# Infiltration front with a concentration-dependent diffusivity: a wrong attempt and its repair

## The model

Diethylzinc vapour at pressure $p$ meets an initially empty polymer film at time $t=0$. The temperature is constant, and the film swells along its normal. The depth $x$ is measured in the unswollen film, concentrations are counted per unswollen volume, and the flux $J$ is taken relative to the polymer. Swelling then enters through the diffusivity, and every depth below is a thickness of original polymer. There are four premises.

1. The concentration $C$ of mobile molecules is held at $C_s=Sp$ at the surface (Henry's law, with solubility $S$).
2. Immobile sites of density $N$ each bind one molecule, instantly and irreversibly. A sharp front at $x=X(t)$, with $X(0)=0$ and $C=0$ on it, separates filled from empty sites. It has not yet reached the substrate.
3. Behind the front, $J=-D(C)\,\partial C/\partial x$, where $D>0$ is a function of the local mobile concentration.
4. Mobile storage is small, $C_s\ll N$, and the profile is treated as steady at each front position.

Conservation of molecules behind the front and at the front gives

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x},\qquad N\frac{dX}{dt}=J(X). \tag{1}$$

Premise 4 replaces the first of these equations by

$$\frac{\partial J}{\partial x}=0. \tag{2}$$

The assumed diffusivity law is

$$D(C)=D_0e^{-\beta C},\qquad u\equiv\beta C_s. \tag{3}$$

The *swelling film* has $\beta<0$: sorbed precursor opens the network and speeds up diffusion. A *hindering film* with $\beta>0$, in which mobile molecules obstruct one another, serves for comparison.

## The wrong attempt

**This argument is wrong, and so are the equations labelled W.** The flux is the same at every depth, so evaluate it at the surface, where the diffusivity is known to be $D(C_s)$. The concentration drops by $C_s$ over the distance $X$, so

$$J=D(C_s)\,\frac{C_s}{X}. \tag{W1}$$

The front balance becomes

$$NX\frac{dX}{dt}=D(C_s)\,C_s, \tag{W2}$$

and integration from $X(0)=0$ gives the wrong depth

$$X_{\mathrm w}^2=\frac{2D(C_s)C_s\,t}{N}=\frac{2D_0t}{\beta N}\,u\,e^{-u}. \tag{W3}$$

## The symptom

Equation (W3) has the right dimensions and makes the depth grow as $\sqrt t$, so neither of these checks exposes it. Its pressure dependence does. The derivative of $ue^{-u}$ is $(1-u)e^{-u}$. In the hindering film the predicted depth therefore peaks at $u=1$ and then falls toward zero: supplying more precursor would fill fewer sites.

The model forbids this. Compare two steady layers of equal thickness $X$ with surface concentrations $C_1<C_2$. The second profile passes through $C_1$ at some depth $x_1>0$. Beyond $x_1$ it has the same end concentrations as the first layer, across a smaller thickness. Rescaling $x$ in a solution of (2) shows that, at fixed end concentrations, the flux is inversely proportional to the thickness. The second layer thus carries $X/(X-x_1)$ times the flux of the first. A higher pressure moves the front faster at every position and cannot give a smaller depth.

A second symptom appears for either sign of $\beta$. The uniform gradient used in (W1) gives a flux $D(C_s)C_s/X$ at the surface but $D_0C_s/X$ at the front. Their ratio is $e^{-u}$, whereas (2) requires it to be 1.

## The faulty line

The fault is in (W1); the later lines follow from it. The surface flux is $D(C_s)$ times the magnitude of the *local* gradient at the surface, but (W1) pairs $D(C_s)$ with the *mean* gradient $C_s/X$. At uniform flux the local gradient is inversely proportional to $D$. In the swelling film the profile is flattest at the surface and steepest at the front, and in the hindering film the reverse holds. The mean gradient must be paired with a mean diffusivity.

## The mended derivation

Introduce the Kirchhoff transform

$$\Phi(C)=\int_0^C D(C')\,dC',\qquad J=-\frac{\partial\Phi}{\partial x}. \tag{4}$$

By (2), it is $\Phi$ that is linear in $x$. It falls from $\Phi_s=\Phi(C_s)$ at the surface to zero at the front, so $\Phi=\Phi_s(1-x/X)$ and

$$J=\frac{\Phi_s}{X}=\bar D\,\frac{C_s}{X},\qquad \bar D=\frac{1}{C_s}\int_0^{C_s}D(C)\,dC. \tag{5}$$

This replaces (W1), with the concentration average $\bar D$ in place of $D(C_s)$. The front balance $NX\,dX/dt=\Phi_s$ integrates to

$$\boxed{X^2=\frac{2t}{N}\int_0^{C_s}D(C)\,dC.} \tag{6}$$

The flux is now uniform by construction, and $\partial X^2/\partial C_s=2tD(C_s)/N>0$, so both symptoms are gone. The surface diffusivity sets the *increment* of $X^2$ with surface concentration.

For the law (3),

$$X^2=\frac{2D_0t}{\beta N}\left(1-e^{-u}\right),\qquad C(x)=-\frac1\beta\ln\left[1-\left(1-e^{-u}\right)\left(1-\frac xX\right)\right]. \tag{7}$$

For $\beta<0$ both $\beta$ and $1-e^{-u}$ are negative, and $X^2$ grows faster than in proportion to pressure. For $\beta>0$ the depth at fixed time rises toward the ceiling

$$X_\infty=\sqrt{\frac{2D_0t}{\beta N}}, \tag{8}$$

so further pressure brings a vanishing gain. This plateau lies within premise 4 when $1\ll u\ll\beta N$.

### A bound on the effect of storage

Drop premise 4 and call the resulting front position $X_{\mathrm f}$. Multiply the first equation of (1) by $x$ and integrate by parts. With $C(X_{\mathrm f})=0$, and $\int_0^{X_{\mathrm f}}J\,dx=\Phi_s$ from (4),

$$\frac{d}{dt}\int_0^{X_{\mathrm f}}xC\,dx=-NX_{\mathrm f}\frac{dX_{\mathrm f}}{dt}+\Phi_s,$$

and hence

$$\frac{NX_{\mathrm f}^2}{2}+\int_0^{X_{\mathrm f}}xC\,dx=\Phi_st.$$

The maximum principle for the diffusion equation gives $0\le C\le C_s$, so the remaining integral lies between 0 and $C_sX_{\mathrm f}^2/2$. With $X$ from (6),

$$\frac{X}{\sqrt{1+C_s/N}}\le X_{\mathrm f}\le X. \tag{9}$$

Equation (6) is thus an upper bound, and for $\beta>0$ the ceiling (8) holds with storage included.

## The size of the error

Dividing (W3) by (7) gives

$$\frac{X_{\mathrm w}^2}{X^2}=\frac{D(C_s)}{\bar D}=\frac{u}{e^u-1}. \tag{10}$$

The error factor is independent of $t$, $N$ and $D_0$. Since $e^u-1>u$ for $u\ne0$, the slip overestimates the depth in the swelling film and underestimates it in the hindering film. For small $|u|$, $X_{\mathrm w}/X\approx1-u/4$.

Take the following assumed parameters for diethylzinc in a model polymer: $D_0$ = 10⁻¹¹ cm²/s, $N$ = 2 × 10²¹ cm⁻³, $S$ = 10¹⁷ cm⁻³ Pa⁻¹ and $|\beta|$ = 5 × 10⁻²⁰ cm³. All the numbers below belong to this model. After an exposure of 100 s, in films thicker than any listed depth, the results are:

| $p$ (Pa) | $\lvert u\rvert$ | Swelling: $X$ (nm) | Swelling: wrong $X_{\mathrm w}$ (nm) | Hindering: $X$ (nm) | Hindering: wrong $X_{\mathrm w}$ (nm) |
|---|---|---|---|---|---|
| 100 | 0.50 | 36.0 | 40.6 | 28.1 | 24.6 |
| 200 | 1.0 | 58.6 | 73.7 | 35.6 | 27.1 |
| 400 | 2.0 | 113 | 172 | 41.6 | 23.3 |
| 800 | 4.0 | 327 | 661 | 44.3 | 12.1 |

At the highest pressure $C_s/N$ = 0.040, so by (9) storage lowers the depth by no more than 1.94%. Every wrong entry lies outside the interval (9) for its pressure, and storage cannot account for the discrepancy.

The pressure $p$ varies continuously in the plot, which compares the depth $X$ from (7) with the wrong depth $X_{\mathrm w}$ from (W3) after 100 s, with $D_0$, $N$, $S$ and $|\beta|$ as above. The two nearly agree at low pressure, but in the swelling film $X_{\mathrm w}$ exceeds $X$ by a growing factor. In the hindering film $X$ rises toward the ceiling $X_\infty$, whereas $X_{\mathrm w}$ peaks at $p$ = 200 Pa, where $u=1$, and then falls.

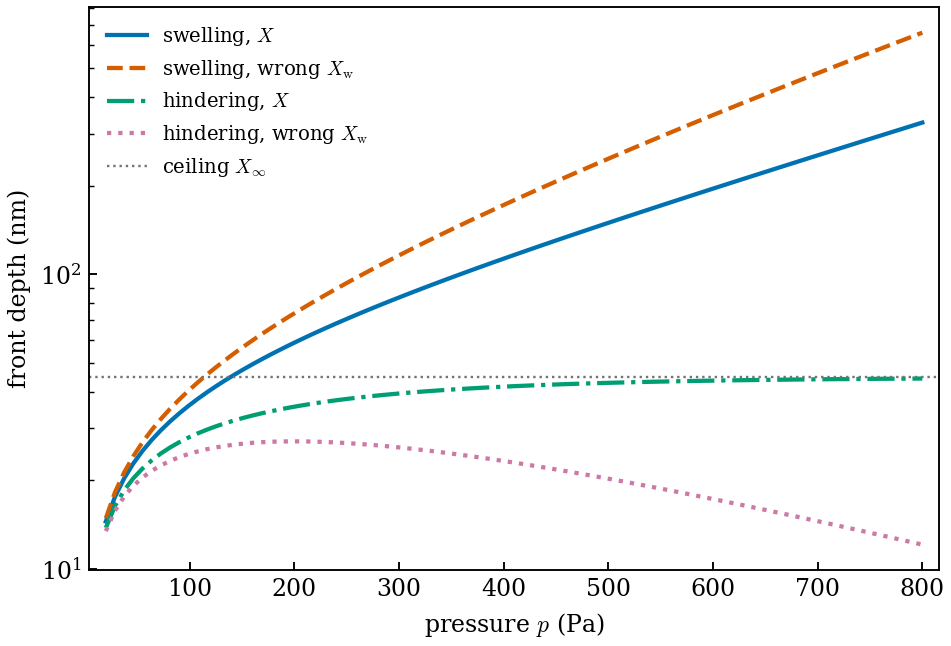

In the hindering film, raising the pressure from 400 to 800 Pa deepens the front by 6.6%, toward the ceiling of 44.7 nm. The wrong formula predicts a loss of 48%.

In the swelling film at 800 Pa, the surface diffusivity is 54.6 times $D_0$, while the average is 13.4 times $D_0$. The slip makes the depth too large by a factor of 2.02. For a film of unswollen thickness $L$ = 500 nm, the front reaches the substrate at $t=NL^2/(2\Phi_s)$ = 233 s, whereas (W3) predicts 57.2 s. An exposure stopped at the wrong time puts the front at 248 nm and leaves 50% of the sites unfilled.